# Natural populations of two dipole-coupled CO stretches and their response to changes in the pair

## Statement

Two CO molecules sit a distance $R$ apart on a flat surface, with fixed positions and parallel axes. Each is modelled as a harmonic stretch with force constant $k$, reduced mass $m_i$ and frequency $\omega_i=\sqrt{k/m_i}$. Each carries a point dipole that changes by $qr_i$ when the bond is displaced by $r_i$ from its equilibrium in the pair. The coupling energy is $sq^2r_1r_2/(4\pi\varepsilon_0R^3)$, where the geometric factor $s$ equals 1 for upright molecules on a substrate without electric response. With $x_i=\sqrt{m_i}\,r_i$ and conjugate momenta $P_i$,

$$H=\tfrac12(P_1^2+P_2^2)+\tfrac12\mathbf x^{\mathsf T}K\mathbf x,\qquad K=\begin{pmatrix}\omega_1^2&g\omega_1\omega_2\\ g\omega_1\omega_2&\omega_2^2\end{pmatrix},\qquad g=\frac{sq^2}{4\pi\varepsilon_0kR^3}.$$

The pair is in its ground state, which requires $|g|<1$.

**Populations.** The natural populations, or Schmidt weights, are the eigenvalues of the reduced density matrix of either stretch. They are

$$p_n=(1-\xi)\xi^n,\qquad \xi=\frac{\nu-\frac12}{\nu+\frac12},\qquad \nu=\frac{\sqrt{\langle x_1^2\rangle\langle P_1^2\rangle}}{\hbar},\qquad n=0,1,\dots\tag{1}$$

**Dependence on the parameters.** With $\kappa=\sqrt{1-g^2}$ and $\delta=\ln(\omega_1/\omega_2)$,

$$\frac{\xi}{(1-\xi)^2}=\frac{g^2}{8\kappa(\kappa+\cosh\delta)}.\tag{2}$$

For equal frequencies $\omega$, the normal modes have $\omega_\pm=\omega\sqrt{1\pm g}$, and

$$\xi=\left(\frac{\sqrt{\omega_+}-\sqrt{\omega_-}}{\sqrt{\omega_+}+\sqrt{\omega_-}}\right)^2.\tag{3}$$

For weak coupling at any frequency ratio,

$$\xi=\frac{g^2}{16\cosh^2(\delta/2)}\left[1+O(g^2)\right].\tag{4}$$

**Rank.** Consider a normalised multiconfiguration time-dependent Hartree (MCTDH) function with $N$ single-particle functions per stretch, or a two-site tensor network of bond dimension $N$. Its discarded weight, defined as one minus its squared overlap with the ground state, has the minimum $\xi^N$. For $g\ne0$, the smallest rank that meets a tolerance $0<\eta<1$ is

$$N=\lceil L\rceil,\qquad L=\frac{\ln\eta}{\ln\xi}.\tag{5}$$

## Question

The reference model has two upright $^{12}\mathrm C^{16}\mathrm O$ molecules with $s=1$ and atomic masses of 12 and 16 amu. Assume a stretch wavenumber of 2100 cm⁻¹, a dipole derivative $q$ of 0.6 elementary charges and a separation of 0.4 nm. All numbers below belong to this model. The tolerance is $\eta$ = 10⁻¹⁴.

In which direction, and by how much, do $\xi$ and the rank respond to each of these separate changes?

1. The separation shrinks to an assumed 0.3 nm.
2. The infrared intensity of each molecule doubles at fixed masses and $k$.
3. Both axes tilt by $\theta=\pi/6$ from the normal toward the line joining the molecules.
4. Both bonds soften to an assumed wavenumber of 2000 cm⁻¹.
5. The substrate becomes a perfect conductor, with its mirror plane an assumed $h$ = 0.1 nm below the dipoles.
6. One molecule becomes $^{13}\mathrm C^{18}\mathrm O$, with masses of 13 and 18 amu, at fixed $k$ and $q$.
7. Both molecules undergo this substitution.

## Answer by reasoning

The left side of (2) increases with $\xi$. The right side increases with $|g|$ and decreases with $|\delta|$, which fixes the sign of each effect. Equation (4) gives the size, because to leading order

$$\xi\propto\frac{s^2q^4}{k^2R^6\cosh^2(\delta/2)}.$$

Primes mark changed values, and $f=\xi'/\xi$.

**1. Separation.** A closer pair is coupled more strongly, so $\xi$ rises by $f\approx(R/R')^6$.

**2. Intensity.** The integrated intensity of an isolated molecule's fundamental is proportional to $\omega|\langle1|qr|0\rangle|^2=\hbar q^2/2m$. Doubling it doubles $q^2$ and $g$, so $f\approx4$.

**3. Tilt.** The dipole–dipole law gives $s=1-3\sin^2\theta$. At $\theta=\pi/6$ this is $1/4$, so $\xi$ falls, with $f\approx1/16$. At $\sin^2\theta=1/3$ the coupling vanishes and the ground state has rank 1.

**4. Softening.** Since $g\propto1/k\propto\omega^{-2}$ at fixed mass, $\xi$ rises by $f\approx(\omega/\omega')^4$.

**5. Mirror plane.** An upright dipole has a parallel image a distance $2h$ below it. Take the images to follow instantaneously, and hold fixed the force constant $k$, which includes each molecule's interaction with its own image. The added coupling is half the sum of the two equal interactions of a dipole with its neighbour's image. Hence

$$s=1+\frac{R^3(R^2-8h^2)}{(R^2+4h^2)^{5/2}},\qquad f\approx s^2.$$

The images raise $\xi$ for $h<R/\sqrt8$, as here, and lower it for $h>R/\sqrt8$.

**6. One heavy molecule.** The coupling $g$ contains no mass, but now $\delta=\tfrac12\ln(m_2/m_1)$. Thus $\xi$ falls, with $f\approx1/\cosh^2(\delta/2)\approx1-\delta^2/4$.

**7. Two heavy molecules.** Both frequencies fall, while $g$ and $\delta=0$ stay the same. By (2), $f=1$.

**Rank.** Equation (5) gives

$$\frac{L'}{L}=\frac{\ln(1/\xi)}{\ln(1/\xi)-\ln f}.$$

So $L$ moves in the same direction as $\xi$, and $N$ increases when $f\xi$ exceeds $\eta^{1/N}$.

The population ratio $\xi=p_1/p_0$ from (2) is plotted against $R$ for the reference model and for changes 2, 3 and 5, at fixed $k$ and equal frequencies. Doubling the intensity or tilting the axes shifts the $R^{-6}$ line by a constant factor, whereas the curve for a mirror plane at $h$ = 0.1 nm crosses the reference line at $R=\sqrt8\,h$ = 0.28 nm. The rank rises from 2 to 3 where a curve passes above $\sqrt\eta$, which for the reference model happens below $R$ = 0.33 nm.

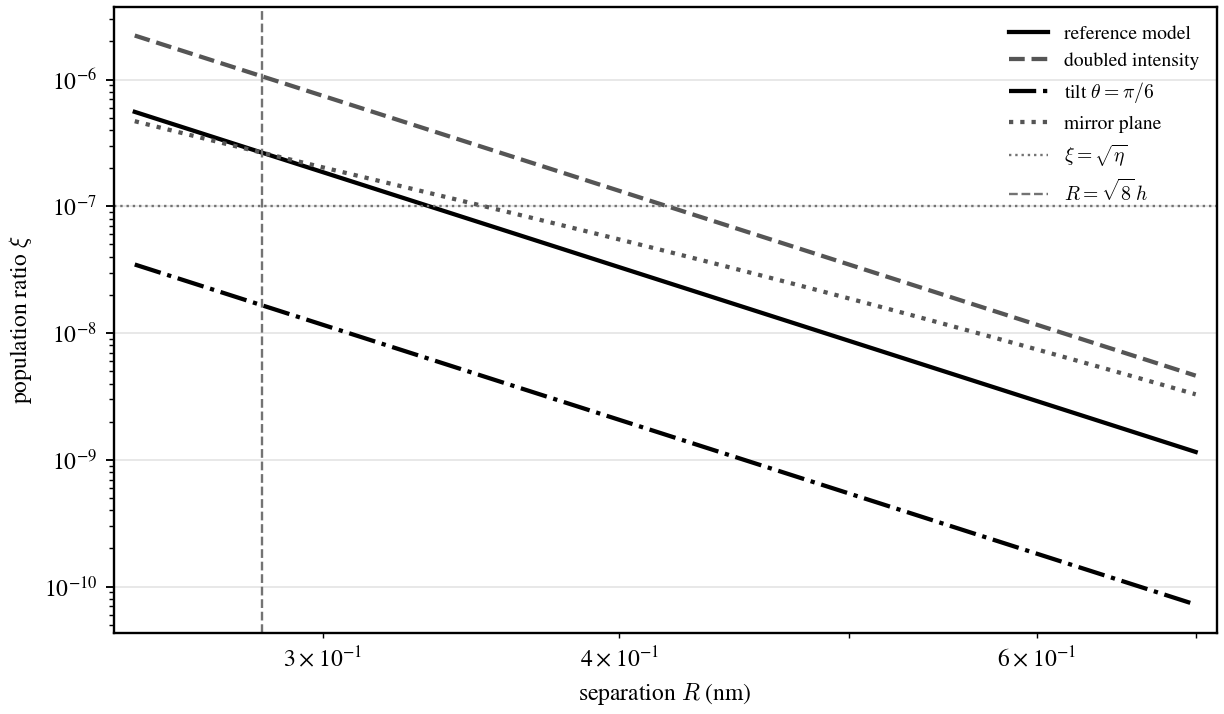

## Answer by calculation

The reference model has $k$ = 1780 N/m and $g$ = 7.28 × 10⁻⁴. The predicted factors below come from the scaling rules. The remaining columns come from (2) and (5).

| Change | Predicted $f$ | Calculated $f$ | $\xi$ | $L$ | $N$ |
|---|---|---|---|---|---|
| Reference | 1 | 1 | 3.32 × 10⁻⁸ | 1.87 | 2 |
| 1. Closer pair | 5.619 | 5.619 | 1.86 × 10⁻⁷ | 2.08 | 3 |
| 2. Doubled intensity | 4 | 4.000 | 1.33 × 10⁻⁷ | 2.04 | 3 |
| 3. Tilt | 1/16 | 0.06250 | 2.07 × 10⁻⁹ | 1.61 | 2 |
| 4. Softer bonds | 1.216 | 1.216 | 4.03 × 10⁻⁸ | 1.89 | 2 |
| 5. Mirror plane | 1.654 | 1.654 | 5.49 × 10⁻⁸ | 1.93 | 2 |
| 6. One heavy molecule | 0.9994 | 0.9994 | 3.31 × 10⁻⁸ | 1.87 | 2 |
| 7. Two heavy molecules | 1 | 1.000 | 3.32 × 10⁻⁸ | 1.87 | 2 |

Predicted and calculated factors agree within one part in $10^5$. A third single-particle function is needed once $f$ exceeds $\sqrt\eta/\xi$ = 3.02, which happens for changes 1 and 2. Change 1 has the largest factor, and it raises $L$ by 11 %.

Change 6 separates ground-state correlation from normal-mode mixing. The rotation angle $\alpha$ that diagonalises $K$ obeys $\tan2\alpha=g/\sinh\delta$. With $\delta$ = 0.0480, the weight $\sin^2\alpha$ of the second molecule in the upper mode drops from 1/2 to 5.7 × 10⁻⁵, yet $\xi$ drops by just 0.058 %. The mixing is governed by the frequency difference. The ground state instead couples $|00\rangle$ to $|11\rangle$ across the frequency sum, with first-order amplitude $-g\sqrt{\omega_1\omega_2}/[2(\omega_1+\omega_2)]$, whose square is the leading term of (4).

## Proof

**Moments.** Let $\Omega$ be the positive definite square root of $K$. The product of the normal-mode ground states is

$$\psi\propto\exp\left(-\mathbf x^{\mathsf T}\Omega\,\mathbf x/2\hbar\right).$$

The Cayley–Hamilton theorem gives $\Omega=(K+D\,\mathbb 1)/T$, where

$$D=\det\Omega=\omega_1\omega_2\kappa,\qquad T^2=(\operatorname{tr}\Omega)^2=2\omega_1\omega_2(\kappa+\cosh\delta).$$

Gaussian integration yields $\langle x_1^2\rangle=\hbar\Omega_{22}/2D$ and $\langle P_1^2\rangle=\hbar\Omega_{11}/2$. Define $\rho=\Omega_{12}/\sqrt{\Omega_{11}\Omega_{22}}$, so that $|\rho|<1$. Then

$$\nu^2=\frac{\Omega_{11}\Omega_{22}}{4D}=\frac{1}{4(1-\rho^2)},\qquad \nu^2-\frac14=\frac{\Omega_{12}^2}{4D}=\frac{g^2}{8\kappa(\kappa+\cosh\delta)}.\tag{6}$$

**Schmidt form.** For orthonormal Hermite functions $\varphi_n$ and $|t|<1$, Mehler's formula reads

$$\sqrt{1-t^2}\sum_{n=0}^\infty t^n\varphi_n(u)\varphi_n(v)=\frac1{\sqrt\pi}\exp\left[-\frac{(1+t^2)(u^2+v^2)-4tuv}{2(1-t^2)}\right].$$

Choose $t$ such that $\rho=-2t/(1+t^2)$. Set $u=x_1\sqrt{\Omega_{11}(1-t^2)/[\hbar(1+t^2)]}$, and define $v$ likewise from $x_2$ and $\Omega_{22}$. The exponent becomes that of $\psi$, so the series is its Schmidt decomposition, with weights $(1-\xi)\xi^n$ and $\xi=t^2$.

The first part of (6) now gives $\nu=(1+\xi)/[2(1-\xi)]$, which inverts to (1). It follows that $\nu^2-\tfrac14=\xi/(1-\xi)^2$, and the second part of (6) gives (2).

For equal frequencies, $\Omega_{11}=\Omega_{22}=(\omega_++\omega_-)/2$ and $D=\omega_+\omega_-$. Then $\nu=(\omega_++\omega_-)/(4\sqrt{\omega_+\omega_-})$, and (1) becomes (3). Expanding (2) with $\kappa=1+O(g^2)$ and $1+\cosh\delta=2\cosh^2(\delta/2)$ gives (4).

**Truncation.** Both the MCTDH function and the tensor network have Schmidt rank at most $N$. By the Schmidt–Eckart–Young theorem, the largest overlap at that rank is reached by keeping the $N$ largest Schmidt terms. The discarded weight is then

$$\sum_{n=N}^\infty(1-\xi)\xi^n=\xi^N.$$

Since $\ln\xi<0$, the condition $\xi^N\le\eta$ is equivalent to $N\ge\ln\eta/\ln\xi$, which is (5).